\section*{Guided TE modes of a vacuum trench in a thick EUV mask}

\subsection*{Question}

A vacuum trench of width $w$ fills $|x|<w/2$. Its walls fill $|x|>w/2$ and have the real refractive index $n=1-\delta$ with $0<\delta<1$. The structure is uniform along the trench direction $y$ and along the depth $z$.

\begin{itemize}
\item[(a)] Derive the number $N$ of guided TE modes.
\item[(b)] Evaluate $N$ for an assist-feature trench of width 40~nm at the vacuum wavelength $\lambda=$ 13.5~nm. The nickel absorber is represented by lossless model walls with an assumed $\delta=$ 0.05.
\end{itemize}

The results of part (b) belong to this model, not to nickel as a material.

\subsection*{Conventions}

TE means that the electric field points along $y$. A mode has the field $E_y=u(x)\,e^{i\beta z}$ with $\beta>0$, the time factor $e^{-i\omega t}$ being left out. With $k_0=2\pi/\lambda$, Maxwell's equations give
\begin{equation}
u''+\left[k_0^2\,\varepsilon(x)-\beta^2\right]u=0,
\qquad
\varepsilon=\begin{cases}1,&|x|<w/2\\ n^2,&|x|>w/2,\end{cases}
\label{eq:wave}
\end{equation}
with $u$ and $u'$ continuous at the walls. A mode is guided if $u$ decays to zero for $|x|\to\infty$, which requires $\beta>nk_0$. Modes are counted for one direction of travel along $z$. The following abbreviations are used throughout:
\begin{equation}
X=\frac{w}{2}\sqrt{k_0^2-\beta^2},\qquad
Y=\frac{w}{2}\sqrt{\beta^2-n^2k_0^2},\qquad
V=\frac{\pi w}{\lambda}\sqrt{1-n^2},\qquad
S=\frac{V}{\pi/2}=\frac{2w\sqrt{1-n^2}}{\lambda}.
\label{eq:defs}
\end{equation}
They obey $X^2+Y^2=V^2$.

\subsection*{Attempt A: WRONG}

\textbf{This attempt contains an error and its answer is wrong.}

\textbf{Line 1.} Inside the trench the field is $\cos(2Xx/w)$ or $\sin(2Xx/w)$, and in the walls it decays as $e^{-2Y|x|/w}$. Continuity of $u'/u$ at $x=w/2$ gives
\begin{equation}
X\tan X=Y\quad\text{(even)},\qquad -X\cot X=Y\quad\text{(odd)}.
\label{eq:disp}
\end{equation}

\textbf{Line 2.} At cutoff the field in the walls stops decaying, so $Y=0$ and $X=V$. The even condition becomes $V\tan V=0$ and the odd one becomes $V\cot V=0$. The cutoffs therefore lie at multiples of $\pi/2$.

\textbf{Line 3.} The value $V=0$ describes a trench without width and is discarded. The modes are therefore those with cutoffs
\begin{equation}
V_m=\frac{m\pi}{2},\qquad m=1,2,3,\dots
\label{eq:wrongcut}
\end{equation}

\textbf{Line 4.} A mode is guided if $V>V_m$, that is, if $m<S$. The number of positive integers below $S$ is
\begin{equation}
N_{\text{wrong}}=\lceil S\rceil-1.
\label{eq:wrongN}
\end{equation}

\textbf{Line 5.} For the trench of part (b), $S=$ 1.85, so $N_{\text{wrong}}=$ 1. The attempt concludes that the trench is single-mode.

\subsection*{The symptom}

For $S\le 1$, equation \eqref{eq:wrongN} gives no guided mode. A trial field shows that this cannot be right.

Write \eqref{eq:wave} as the eigenvalue problem $Au=\beta^2u$ with $A=d^2/dx^2+k_0^2\varepsilon(x)$. Since $\varepsilon=n^2$ outside a finite interval, the essential spectrum of $A$ ends at $n^2k_0^2$. By the variational principle, a trial field whose quotient
\begin{equation}
Q[u]=\frac{\int\left(k_0^2\,\varepsilon\,u^2-u'^2\right)dx}{\int u^2\,dx}
\label{eq:Q}
\end{equation}
exceeds $n^2k_0^2$ proves that an eigenvalue lies above that edge, and hence that a guided mode exists. Take $u=e^{-a|x|}$ with $a>0$. Then $\int u^2dx=1/a$, $\int u'^2dx=a$, and the part of $\int u^2dx$ inside the trench is $(1-e^{-aw})/a$. Hence
\begin{equation}
Q-n^2k_0^2=k_0^2(1-n^2)\left(1-e^{-aw}\right)-a^2 .
\label{eq:trial}
\end{equation}
Divide the right-hand side by $a$ and let $a\to0$. The result is $k_0^2(1-n^2)w$, which is positive for every $w>0$. A sufficiently small $a$ therefore makes $Q$ exceed the edge, however narrow the trench is. Since the trial field is even and $A$ preserves parity, the same argument within the even functions shows that the guided mode can be chosen even.

A numerical check uses the same model walls and a trench of width 10~nm. Here $S=$ 0.463, so \eqref{eq:wrongN} predicts no mode. With $a=1/w$, however, $Q/k_0^2=$ 0.9180, which is larger than $n^2=$ 0.9025. A guided mode exists, and the count in Attempt A has missed it.

\subsection*{The faulty line}

The error is in line 3. The value $V=0$ may be discarded as a trench width, but the mode whose threshold lies there may not be discarded. That mode is guided for every $V>0$: the lowest symmetric mode has no cutoff at a positive width. The list in \eqref{eq:wrongcut} must start at $m=0$. Lines 1 and 2 stand.

\subsection*{Mended derivation, part (a)}

\textbf{Step 1: the range of $\beta$.} Multiply \eqref{eq:wave} by $u$ and integrate over all $x$. For a guided mode the boundary terms vanish, and
\begin{equation}
\beta^2\int u^2dx=k_0^2\int\varepsilon\,u^2dx-\int u'^2dx<k_0^2\int u^2dx .
\end{equation}
Together with the decay condition this gives $nk_0<\beta<k_0$. Both $X$ and $Y$ are therefore real and positive, and \eqref{eq:disp} covers every guided mode.

\textbf{Step 2: one form for both parities.} Since $\tan(X-\pi/2)=-\cot X$ and the tangent has period $\pi$, the two conditions in \eqref{eq:disp} combine into
\begin{equation}
X\tan\!\left(X-\frac{m\pi}{2}\right)=\sqrt{V^2-X^2},
\qquad
\frac{m\pi}{2}<X<\frac{(m+1)\pi}{2},
\qquad m=0,1,2,\dots
\label{eq:branch}
\end{equation}
Even $m$ belongs to even fields and odd $m$ to odd fields. The intervals contain all solutions with $Y>0$: at a positive multiple of $\pi/2$, one condition in \eqref{eq:disp} gives $Y=0$ and the other has no finite value.

\textbf{Step 3: one solution per open branch.} On branch $m$ the left-hand side of \eqref{eq:branch} rises strictly from $0$ without bound, while the right-hand side falls strictly and reaches zero at $X=V$.

\begin{itemize}
\item If $V>m\pi/2$, the right-hand side is the larger one at the start of the branch. It is the smaller one at $X=V$, or near the end of the branch if $V$ lies beyond it. The two sides cross once.
\item If $V\le m\pi/2$, every $X$ on the branch exceeds $V$, the right-hand side is not real, and there is no solution.
\end{itemize}

For $m=0$ the condition reads $V>0$, which every trench of positive width fulfils.

\textbf{Step 4: the count.} Mode $m$ is guided if and only if $m<V/(\pi/2)=S$. The number of integers $m\ge0$ below $S$ is
\begin{equation}
\boxed{N=\lceil S\rceil=\left\lceil\frac{2w\sqrt{1-n^2}}{\lambda}\right\rceil}
\label{eq:N}
\end{equation}
At an integer value of $S$ the mode $m=S$ sits at its threshold with $Y=0$. It does not decay in the walls and is not counted, in agreement with the ceiling function.

\textbf{Step 5: small $\delta$.} With $n=1-\delta$,
\begin{equation}
1-n^2=2\delta-\delta^2,\qquad
S=\frac{2w\sqrt{2\delta}}{\lambda}\sqrt{1-\frac{\delta}{2}} .
\label{eq:small}
\end{equation}
Since $S\le N<S+1$, the ratio $N/S$ tends to 1 for large $S$. For $\delta\ll1$ and $S\gg1$ the count is therefore approximately $2w\sqrt{2\delta}/\lambda$. For a trench with few modes the ceiling in \eqref{eq:N} has to be kept.

\subsection*{Mended derivation, part (b)}

The model walls have $n=$ 0.95 and $\sqrt{1-n^2}=$ 0.312. Equation \eqref{eq:defs} gives $V=$ 2.91 and $S=$ 1.85, so that
\begin{equation}
N=\lceil S\rceil= 2 .
\end{equation}
The small-$\delta$ argument $2w\sqrt{2\delta}/\lambda=$ 1.87 has the same ceiling. Solving \eqref{eq:branch} on the two open branches, with $\beta/k_0=\sqrt{1-(\lambda X/\pi w)^2}$, gives

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & parity & $X$ & $Y$ & $\beta/k_0$\\
\hline
0 & even & 1.16 & 2.66 & 0.9922\\
1 & odd & 2.25 & 1.84 & 0.9702\\
\hline
\end{tabular}
\end{center}

Both values of $\beta/k_0$ lie between $n$ and 1, as step 1 requires.

\subsection*{Size of the error}

\textbf{In the count.} Attempt A finds 1 guided mode instead of 2, an error of 50\,\% of the correct number.

\textbf{In the single-mode width.} By \eqref{eq:N} the trench has a single guided TE mode if $0<S\le1$, that is, up to the width
\begin{equation}
w_1=\frac{\lambda}{2\sqrt{1-n^2}} .
\end{equation}
For the model walls $w_1=$ 21.6~nm. By \eqref{eq:wrongN}, Attempt A places the upper limit at twice this width, which is 43.2~nm. The trench of part (b) lies between the two values.

The ratio $\beta/k_0$ of the modes $m=0,1,2$ is plotted against the trench width for $\lambda=$ 13.5~nm and $\delta=$ 0.05; at widths where a mode is not guided, its curve is drawn at the wall index $n$. The curve $m=0$, which Attempt A leaves out, has no threshold at a positive width, while $m=1$ and $m=2$ leave $n$ at $w_1$ and $2w_1$. At the marked width of 40~nm the modes $m=0$ and $m=1$ are guided and $m=2$ is not.

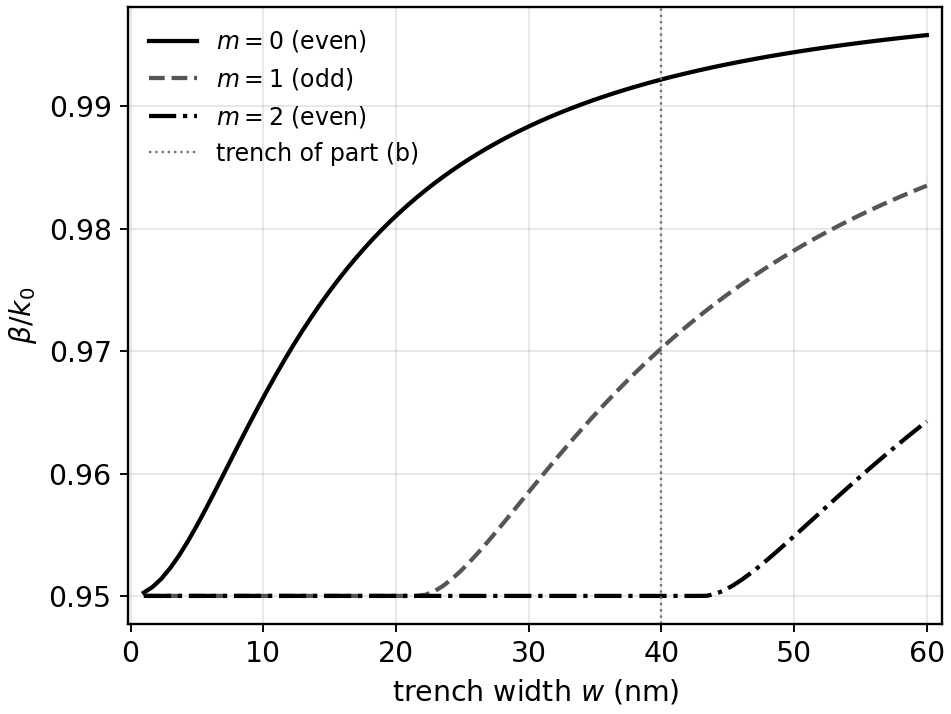

\textbf{In the guided field.} The missing mode is the even one. Let the field at the trench mouth be modelled as constant for $|x|<w/2$ and zero elsewhere. Its overlap with the odd mode vanishes by parity, so the mode list of Attempt A would assign no part of this field to guided modes.

For the even mode take $u=\cos(2Xx/w)$ in the trench and $u=\cos X\,e^{-2Y(|x|-w/2)/w}$ in the walls. From $\tan X=Y/X$ on the branch $m=0$ it follows that $\cos X=X/V$ and $\sin X=Y/V$. Therefore
\begin{equation}
\int u^2dx=\frac{w}{2}\left(1+\frac{\sin X\cos X}{X}+\frac{\cos^2X}{Y}\right)
=\frac{w}{2}\left(1+\frac{Y^2+X^2}{V^2Y}\right)
=\frac{w}{2}\left(1+\frac1Y\right).
\label{eq:norm}
\end{equation}
The overlap with the constant field is $\int_{-w/2}^{w/2}u\,dx=w\sin X/X$, and the squared norm of the constant field is $w$. The fraction of that squared norm carried by the even mode is
\begin{equation}
\eta=\frac{(w\sin X/X)^2}{w\,\int u^2dx}
=\frac{2Y^3}{V^2X^2(1+Y)} .
\label{eq:eta}
\end{equation}
With $X$ and $Y$ from the first row of the table, $\eta=$ 0.908. In this projection the slip removes the mode that carries 90.8\,\% of the squared norm of the field at the trench mouth.